\section*{Thermal damping of oscillatory interlayer coupling}

Two ferromagnetic layers separated by a metallic spacer of thickness $D$ are coupled through the spacer electrons. Let $\Omega_{\mathrm P}$ and $\Omega_{\mathrm{AP}}$ be the grand potentials per unit area for parallel and antiparallel magnetisations. The sign convention is
\begin{equation}
J=\Omega_{\mathrm{AP}}-\Omega_{\mathrm P},
\label{eq:J}
\end{equation}
so that $J>0$ favours parallel alignment. The chemical potential $\mu$ is held fixed, and the layer magnetisations and the one-electron spectrum do not change with temperature.

\subsection*{Statement}

Electrons at fixed in-plane wavevector $\mathbf k$ cross the spacer with normal wavevectors $k_+$ and $k_-$, whose normal velocities are $v_+>0$ and $v_-<0$. One round trip adds the phase $qD$, with $q=k_+-k_-$. Its energy slope at fixed $\mathbf k$ is
\begin{equation}
\frac{\partial q}{\partial E}=\frac1\hbar\left(\frac1{v_+}+\frac1{|v_-|}\right)\equiv\frac{2}{\hbar v_F}.
\label{eq:slope}
\end{equation}
Thus $v_F$ is the harmonic mean of the two normal speeds, and it equals the normal Fermi velocity when the two speeds are equal. An oscillatory component belongs to an in-plane wavevector $\mathbf k^*$ at which $q$ is stationary, and to a number $n$ of round trips. If interface reflection varies slowly with energy, this component obeys
\begin{equation}
J_n(D,T)=J_n(D,0)\,\frac{x_n}{\sinh x_n},\qquad
x_n=\frac{2\pi n k_BT D}{\hbar v_F},
\label{eq:result}
\end{equation}
with $v_F$ taken at $\mathbf k^*$ and $E=\mu$. The fundamental component has $n=1$.

\subsection*{Route 1: thermal averaging over the Fermi level}

This route starts from the zero-temperature coupling and asks what a thermal occupation does to it. For independent electrons with density of states $\rho(E)$ and integrated count $N(E)=\int_{-\infty}^{E}\rho\,dE'$,
\begin{equation}
\Omega(T,\mu)=-k_BT\int\rho(E)\ln\!\left[1+e^{(\mu-E)/k_BT}\right]dE
=-\int N(E)f(E)\,dE,
\label{eq:omega}
\end{equation}
where $f(E)=[1+e^{(E-\mu)/k_BT}]^{-1}$. The second form follows by parts. At zero temperature and Fermi level $E$, the same expression is $\Omega(0,E)=-\int_{-\infty}^{E}N\,dE'$. A second integration by parts gives
\begin{equation}
\Omega(T,\mu)=\int\left(-\frac{\partial f}{\partial E}\right)\Omega(0,E)\,dE .
\label{eq:average}
\end{equation}
The boundary terms vanish because $N$ and $\Omega(0,E)$ are zero below the spectrum and the thermal factors decay exponentially above $\mu$. Subtracting the two magnetic configurations shows that $J$ obeys the same average.

Near the Fermi level, write one zero-temperature component as
\begin{equation}
J_n(D,0;E)=\mathrm{Re}\left[A_n(E)\,e^{inq^*(E)D}\right],\qquad q^*(E)=q(E,\mathbf k^*(E)).
\label{eq:component}
\end{equation}
Because $\nabla_{\mathbf k}q=0$ at $\mathbf k^*$, the motion of $\mathbf k^*$ with energy does not contribute to the first derivative:
\begin{equation}
\frac{dq^*}{dE}=\frac{\partial q}{\partial E}+\nabla_{\mathbf k}q\cdot\frac{d\mathbf k^*}{dE}=\frac{2}{\hbar v_F}.
\label{eq:envelope}
\end{equation}
Now take $A_n$ and this slope as constant over the energies weighted by $-\partial f/\partial E$. With $u=(E-\mu)/k_BT$ and $\tau=2nk_BTD/(\hbar v_F)$, the average multiplies the complex component by
\begin{equation}
M=\int_{-\infty}^{\infty}\frac{e^u}{(1+e^u)^2}\,e^{i\tau u}\,du .
\label{eq:M}
\end{equation}
Substitute $y=1/(1+e^u)$. Then $e^u=(1-y)/y$ and $dy=-e^u\,du/(1+e^u)^2$, so
\begin{equation}
M=\int_0^1(1-y)^{i\tau}y^{-i\tau}\,dy
=\Gamma(1+i\tau)\Gamma(1-i\tau)=\frac{\pi\tau}{\sinh\pi\tau}.
\label{eq:beta}
\end{equation}
The last step is the reflection formula for the gamma function. Since $M$ is real, it changes the amplitude and leaves the oscillation phase unchanged. Since $\pi\tau=x_n$, this is \eqref{eq:result}.

\subsection*{Route 2: reflections summed at imaginary energies}

This route builds the coupling from electron waves reflected between the interfaces. Let $r_A$ and $r_B$ be the reflection amplitudes seen from inside the spacer, and let
\begin{equation}
z(E)=r_Ar_B\,e^{iqD}
\label{eq:z}
\end{equation}
be the factor gained in one round trip. Repeated reflections sum to $1+z+z^2+\dots=1/(1-z)$. Take elastic scattering with one open channel in each magnetic layer. The determinant of the scattering matrix then contains $(1-z^{\ast})/(1-z)$, where the star on $z$ denotes complex conjugation. The Krein--Friedel formula, $N=(2\pi)^{-1}\arg\det S$ up to a reference count, gives the interference part
\begin{equation}
\Delta N(E)=-\frac1\pi\,\mathrm{Im}\ln(1-z).
\label{eq:count}
\end{equation}
Inserting this count in $\Omega=-\int Nf\,dE$ yields, for each spin and $\mathbf k$,
\begin{equation}
\Delta\Omega=\frac1\pi\,\mathrm{Im}\int_{-\infty}^{\infty}f(E)\ln(1-z)\,dE .
\label{eq:deltaomega}
\end{equation}

Continue $z$ to the upper half of the complex energy plane, where $|z|<1$ and the logarithm is analytic. Assume that the integrand vanishes fast enough on large arcs for the contour to be closed there. The poles of $f$ lie at $\mu+i\varepsilon_p$, with $\varepsilon_p=(2p+1)\pi k_BT$ and $p=0,1,2,\dots$. Each has residue $-k_BT$. Hence
\begin{equation}
\Delta\Omega=-2k_BT\sum_{p=0}^{\infty}\mathrm{Re}\ln\left[1-z(\mu+i\varepsilon_p)\right].
\label{eq:poles}
\end{equation}

Expand $\ln(1-z)=-\sum_{n\ge1}z^n/n$ and form the difference in \eqref{eq:J}. Define
\begin{equation}
C_n=\sum_\sigma\left[(r_Ar_B)^n_{\mathrm{AP}}-(r_Ar_B)^n_{\mathrm P}\right],
\label{eq:C}
\end{equation}
where $\sigma$ is the electron spin. The spacer is paramagnetic, so $q$ is the same for both spins. Slow reflection lets $C_n$ be evaluated at $\mu$, while \eqref{eq:slope} gives $q(\mu+i\varepsilon_p)=q(\mu)+2i\varepsilon_p/(\hbar v_F)$. The contribution from one $\mathbf k$ is therefore
\begin{equation}
j_n=\frac{2k_BT}{n}\,\mathrm{Re}\left[C_ne^{inqD}\right]\sum_{p=0}^{\infty}e^{-(2p+1)x_n}.
\label{eq:sum}
\end{equation}
The geometric series equals $1/(2\sinh x_n)$. Using $k_BT=\hbar v_Fx_n/(2\pi nD)$,
\begin{equation}
j_n=\frac{\hbar v_F}{2\pi n^2D}\,\mathrm{Re}\left[C_ne^{inqD}\right]\frac{x_n}{\sinh x_n}.
\label{eq:jn}
\end{equation}
The last factor tends to 1 as $T\to0$, so the rest is the zero-temperature contribution.

It remains to integrate $j_n$ over $\mathbf k$ with weight $d^2k/(2\pi)^2$. Let $D$ become large at fixed product $TD$. Then $x_n(\mathbf k)$ remains a smooth function independent of $D$, whereas the phase $nqD$ varies ever faster. At leading order, the stationary-phase method evaluates all smooth factors at a nondegenerate point $\mathbf k^*$. The factor $x_n/\sinh x_n$ comes out at that point, and the remaining expression is $J_n(D,0)$. This again gives \eqref{eq:result}.

\subsection*{Worked case: a model Cr spacer}

Consider a Cr spacer of thickness 2 nm at 300 K, modelled as a paramagnetic metal. The normal Fermi velocity is an assumed parameter, $v_F=$ 5 × 10⁵ m/s. The results below belong to this model.

The length $\hbar v_F/(2\pi k_BT)$ is 2.03 nm, which gives $x_1=$ 0.987. The fundamental component keeps a fraction 0.854 of its zero-temperature amplitude. For two round trips the argument doubles, and the fraction falls to 0.559.

How much of each component survives as the temperature rises? The plot shows the fraction $x_n/\sinh x_n$ for $n=1$ and $n=2$, with $D=$ 2 nm and $v_F=$ 5 × 10⁵ m/s held fixed. Both curves start flat near 1, and the one for $n=2$ reaches any given fraction at half the temperature needed for $n=1$.

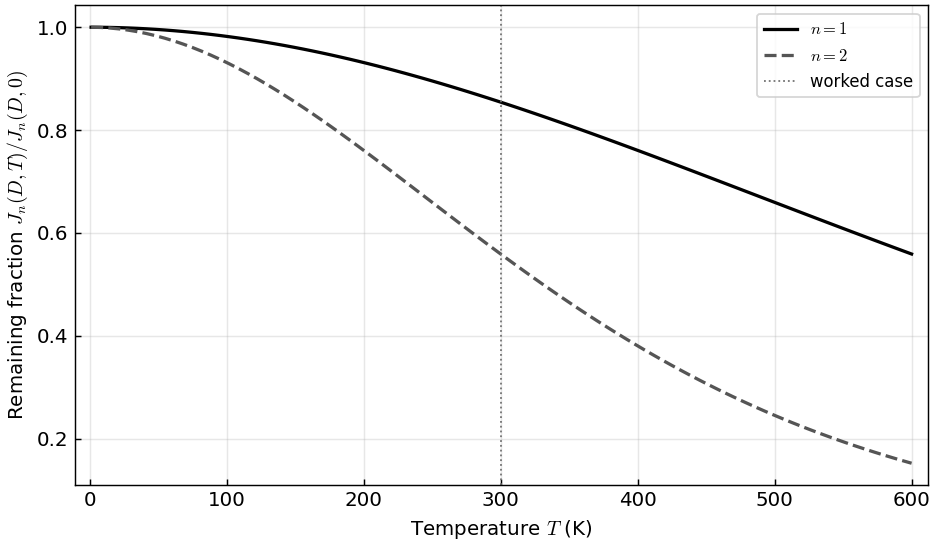

Route 2 also shows how the result is built up. The first pole lies at $\pi k_BT=$ 81.2 meV above the real axis. Its share of the series is
\begin{equation}
\frac{e^{-x_1}}{1/(2\sinh x_1)}=1-e^{-2x_1},
\label{eq:share}
\end{equation}
which is 0.861 here.

\subsection*{What each route assumes}

Both routes use independent electrons, a fixed chemical potential, a temperature-independent spectrum and a linear dependence of $q$ on energy. They use the slow-reflection premise in different places.

\textbf{Route 1} takes the zero-temperature component \eqref{eq:component} as its starting point. It needs no model of the interfaces and no contour in the complex plane. Its requirement is that $A_n$ and $dq^*/dE$ be constant over the real energies weighted by $-\partial f/\partial E$, whose width is set by $k_BT=$ 25.9 meV in the worked case.

The meaning of ``slow'' can be read from the same integral. Suppose $|A_n|$ is constant but its phase has a constant slope $\varphi'$ in energy. The damping factor keeps its form, with $x_n$ replaced by
\begin{equation}
\tilde x_n=\pi k_BT\left(\frac{2nD}{\hbar v_F}+\varphi'\right).
\label{eq:phase}
\end{equation}
The slope of $\ln(x/\sinh x)$ is $1/x-\coth x$, which lies between $-1$ and 0 for $x>0$ because $\tanh x<x$ and $e^{2x}-1>2x$. The logarithm of the even function $x/\sinh x$ thus changes by at most $\pi k_BT|\varphi'|$ when $x_n$ is replaced by $\tilde x_n$. Equation \eqref{eq:result} is therefore accurate when $\pi k_BT|\varphi'|\ll1$.

\textbf{Route 2} derives the component from elastic reflection at two interfaces. It assumes conserved $\mathbf k$, the stated scattering channels, analytic continuation to the upper half-plane and vanishing arcs. The reflection amplitudes must stay constant at the imaginary energies that carry weight in \eqref{eq:sum}. As $T\to0$ the poles become dense, and their weight decays over the energy $\hbar v_F/(2nD)$, which is 82.3 meV for $n=1$ in the worked case. The final integration assumes a nondegenerate stationary point and keeps the leading order for large $D$ at fixed $TD$.